A Monte Carlo simulation represents a two-dimensional electron gas by particles, each standing for many electrons. Pauli blocking is imposed by counting: a momentum cell that holds one particle rejects any further scattering into it. Follow particle A as a uniform field accelerates it, without scattering, alongside B. Both stay in the same row of cells in $k_y$.

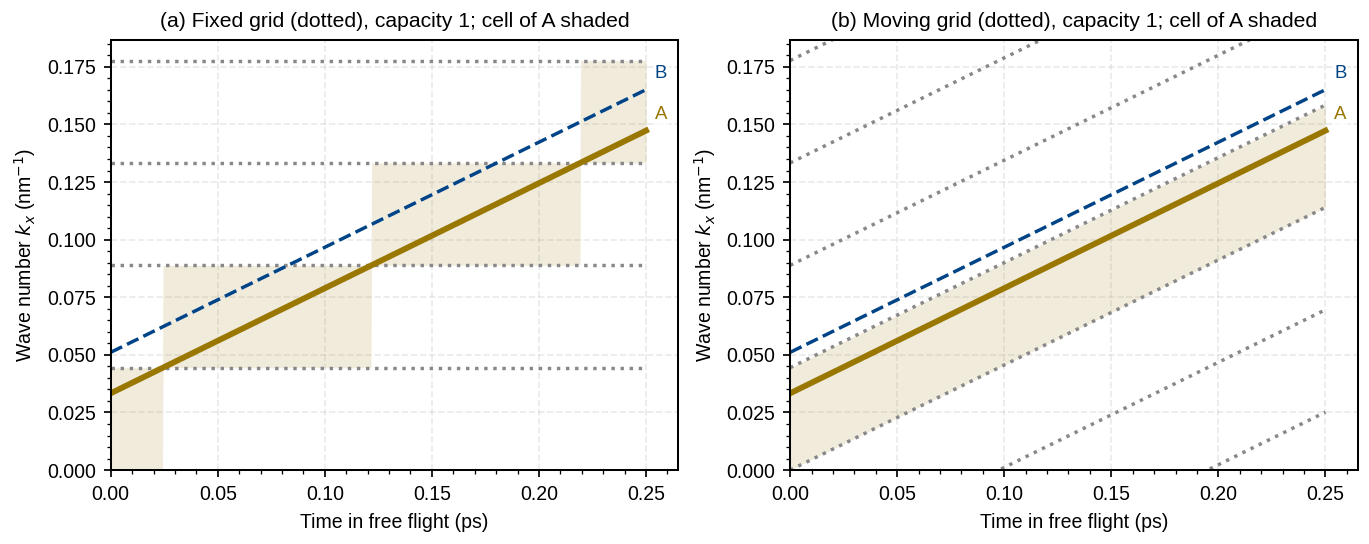

**Exercise.** Take the interval in (a) between A's first two crossings of a dotted line. Averaged over this time, how many cells do A and B together close to a third particle? How many do they close in (b)?

**Solution.** In (a), A's first crossing brings it into the cell that B already occupies. They share it until the dashed line reaches the next dotted line. This lasts about 0.058 ps of the 0.097 ps interval, a fraction of 0.6. While sharing, the pair closes one cell; otherwise it closes two:

$$0.6\times1+0.4\times2=1.4.$$

In (b), one dotted line runs between A and B throughout, so they always close two cells.

The fixed grid thus loses 30% of the pair's blocking, although every scattering is tested correctly. Free flight asks no permission to enter a full cell, and one particle already closes that cell completely. While they share it, the second particle adds no blocking.